Dear colleague,

The surface potential $\psi_s$ of your silicon nMOS, measured in thermal voltages, depends on three dimensionless numbers.

## Premises and scaling

Take a one-dimensional, semi-infinite p-type body of permittivity $\varepsilon_s$, with classical Boltzmann carriers and uniform, fully ionised acceptors, $N_A\gg n_i$ (the intrinsic density). The gate is an ideal metal, and the HfO₂ stack is a trap-free insulator of capacitance $C_{ox}$ per area. The potential $\psi$, gate voltage $V_{GB}$ and channel potential $V\ge0$ are measured from the neutral body; $qV$ is the depth-independent splitting of the quasi-Fermi levels. The flat-band voltage $V_{FB}$ absorbs fixed charge and the work-function difference.

With $\phi_t=k_BT/q$, $\phi_F=\phi_t\ln(N_A/n_i)$, $\gamma=\sqrt{2q\varepsilon_sN_A}/C_{ox}$ and $L_D=\sqrt{\varepsilon_s\phi_t/qN_A}$, define

$$u=\frac{\psi}{\phi_t},\quad g=\frac{V_{GB}-V_{FB}}{\phi_t},\quad a=\frac{\gamma}{\sqrt{\phi_t}}=\frac{\sqrt2\,\varepsilon_s}{C_{ox}L_D},\quad b=\frac{2\phi_F+V}{\phi_t}\gg1.$$

The hole and electron densities are $N_Ae^{-u}$ and $N_Ae^{u-b}$. Subtract the deep-body electron density to keep the body neutral. With depth in units of $L_D$, Poisson's equation reads

$$u''=1-e^{-u}+e^{-b}(e^u-1).$$

Multiplying by $u'$ and integrating from the field-free body gives $u'^2=2H(u)$. From here on $u$ is the surface value. Gauss's law, $g-u=-au'/\sqrt2$, yields

$$(g-u)^2=a^2H,\qquad H=u-1+e^{-u}+e^{-b}(e^u-1-u),\tag{1}$$

where $g-u$ has the sign of $u$. For $u$ above a few, drop the exponentially small $e^{-u}-e^{-b}(1+u)$. Then $H=u-1+E$ with $E=e^{u-b}$, or

$$\boxed{(V_{GB}-V_{FB}-\psi_s)^2=\gamma^2\left[\psi_s-\phi_t+\phi_te^{(\psi_s-2\phi_F-V)/\phi_t}\right]}\tag{2}$$

The constant $-\phi_t$ survives from integrating the hole density.

## Small and large gate drive

**Flat band.** For $|u|\ll1$, dropping $e^{-b}$, $H\simeq u^2/2-u^3/6$. With $k=a/\sqrt2$ this gives $g\simeq(1+k)u-ku^2/6$, so

$$u\simeq\frac{g}{1+k}+\frac{kg^2}{6(1+k)^3}.\tag{3}$$

**Accumulation.** For $g\to-\infty$, holes dominate and $-u\simeq2\ln[(|g|-|u|)/a]$. One iteration from $w=2\ln(|g|/a)$ gives

$$u\simeq-w+\frac{2w}{|g|}.\tag{4}$$

**Strong inversion.** Rearrange (2) as $u=b+\ln[(g-u)^2/a^2-u+1]$. Put $D=g-b$ and $L=2\ln(D/a)$, insert $u=b+L$ on the right, and expand:

$$u\simeq b+L-\frac{2L}{D}-\frac{a^2(b+L-1)}{D^2}.\tag{5}$$

This requires $D\gg a$ and both corrections small. The surface potential therefore keeps rising, asymptotically by $2\phi_t\ln10$ per decade of $D$.

## Small and large body factor

In depletion and weak inversion, $u\gg1$ and $E\ll1$. With $s=\sqrt{u-1}$ and $G=g-1$, equation (2) becomes $s^2+as=G$, so

$$u=1+\left(\sqrt{G+a^2/4}-a/2\right)^2.\tag{6}$$

Linearising (2) in $E$ adds the correction $-aE/(2s+a)$. The limits of (6) are

$$u\simeq g-a\sqrt G+\frac{a^2}{2}\quad(a^2\ll G),\qquad u\simeq1+\frac{G^2}{a^2}\left(1-\frac{2G}{a^2}\right)\quad(a^2\gg G).$$

The slope factor is $m=dg/du=1+a/2s$, and a decade of surface electron density costs $m\phi_t\ln10$ of gate voltage. The regimes cross at $a=2s$, where a gate increment divides equally between body and oxide.

## Crossovers into inversion

Differentiating (2) gives

$$\frac{dg}{du}=1+\frac{a(1+E)}{2\sqrt{u-1+E}},$$

whose last term is the ratio of body to oxide capacitance. Three crossovers follow.

- **Threshold**, $E=1$: the surface electron density equals $N_A$, and $g=b+a\sqrt b$.
- **Knee**, $dg/du=2$: provided the body capacitance lies below $C_{ox}$ somewhere in weak inversion ($a<2s$ with $E\ll1$), it rises to equal $C_{ox}$ at $1+E=2[1+\sqrt{1+a^2(u-2)}]/a^2$. As $a\to0$, the knee moves to $u\simeq b+\ln(4/a^2)$.
- **Field crossover**, $E=u-1$: electrons and depletion contribute equally to the squared surface field.

## Small and large channel potential

In volts, the threshold is

$$V_T=V_{FB}+2\phi_F+V+\gamma\sqrt{2\phi_F+V}.$$

Its last term tends to $\gamma\sqrt{2\phi_F}\,[1+V/(4\phi_F)]$ for $V\ll2\phi_F$, and to $\gamma\sqrt V\,(1+\phi_F/V)$ for $V\gg2\phi_F$.

At fixed gate voltage, (2) gives

$$\frac{\partial\psi_s}{\partial V}=\frac{aE}{2\sqrt{u-1+E}+a(1+E)}.$$

This tends to $1-2/D$ in strong inversion, where the surface follows the channel, and to $aE/(2s+a)$ in weak inversion, where it decouples. The threshold condition $E=1$ places the pinch-off between them at

$$V_P=\left(\sqrt{V_{GB}-V_{FB}+\gamma^2/4}-\gamma/2\right)^2-2\phi_F.$$

## Numbers for your stack

Take 300 K, $V=0$ and an equivalent oxide thickness $t_{eq}$ of 1.5 nm, defined by $C_{ox}=3.9\,\varepsilon_0/t_{eq}$. Silicon's relative permittivity is 11.7 (compiled value, Ioffe Institute). I assume $N_A$ = 10¹⁸ cm⁻³ and $n_i$ = 10¹⁰ cm⁻³, so the results are this model's.

Then $\phi_t$ = 25.9 mV, $2\phi_F$ = 0.952 V, $L_D$ = 4.09 nm and $\gamma$ = 0.250 $\mathrm{V}^{1/2}$, giving $a$ = 1.56 and $b$ = 36.8.

| $V_{GB}-V_{FB}$ (V) | Formula | $\psi_s$ from formula (mV) | $\psi_s$ from (1) (mV) |
|---|---|---|---|
| −1 | (4) | -157.5 | -157.7 |
| 0.02 | (3) | 9.8 | 9.8 |
| 0.9 | (6) | 695.2 | 695.2 |
| 2 | (5) | 1111.0 | 1110.2 |

Each pair agrees within 1 mV. Threshold, knee and field crossover lie at $V_{GB}-V_{FB}$ = 1.20, 1.28 and 1.41 V. In the last row, $\psi_s$ exceeds $2\phi_F$ by 158 mV, and pinch-off requires $V$ = 0.724 V.

The figure compares the depletion formula (6) and the strong-inversion formula (5) with the full solution of (1) for your stack, at $a$ = 1.56 and $b$ = 36.8. Formula (6) follows the full curve up to about threshold, where $\psi_s=2\phi_F$ = 0.952 V, and then keeps climbing while the full curve bends over to a slow, logarithmic rise. Formula (5) overshoots near threshold but closes in on the full curve as the gate drive grows.

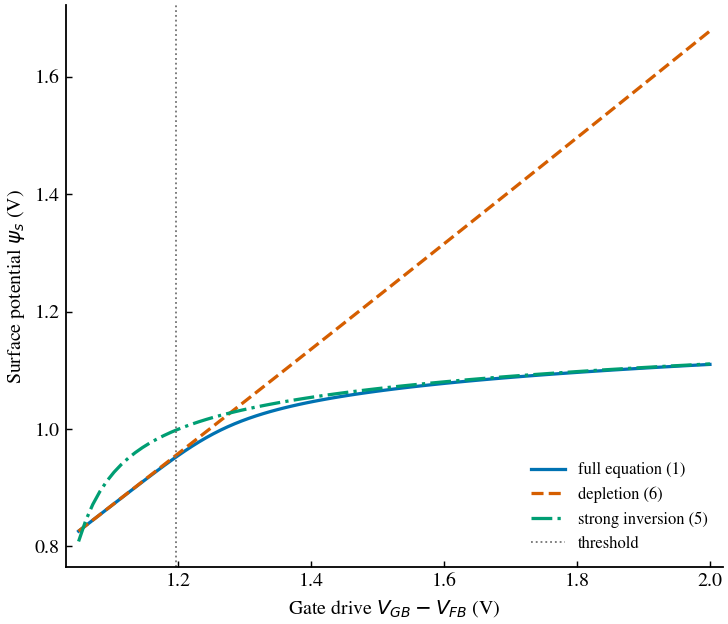

In weak inversion at $u=3b/4$, $m$ = 1.15, or 68.5 mV per decade. The crossover $a=2s$ at this surface potential would require $t_{eq}$ = 9.95 nm, so your stack lies on the small-$a$ side.

Since $a\propto t_{eq}\sqrt{N_A}$, dividing the thickness by $\kappa$ and multiplying the doping by $\kappa^2$ preserves $a$ but raises $b$ by $4\ln\kappa$. For $\kappa=2$, the depletion curve (6) stays unchanged while $V_T-V_{FB}$ rises by 80.7 mV.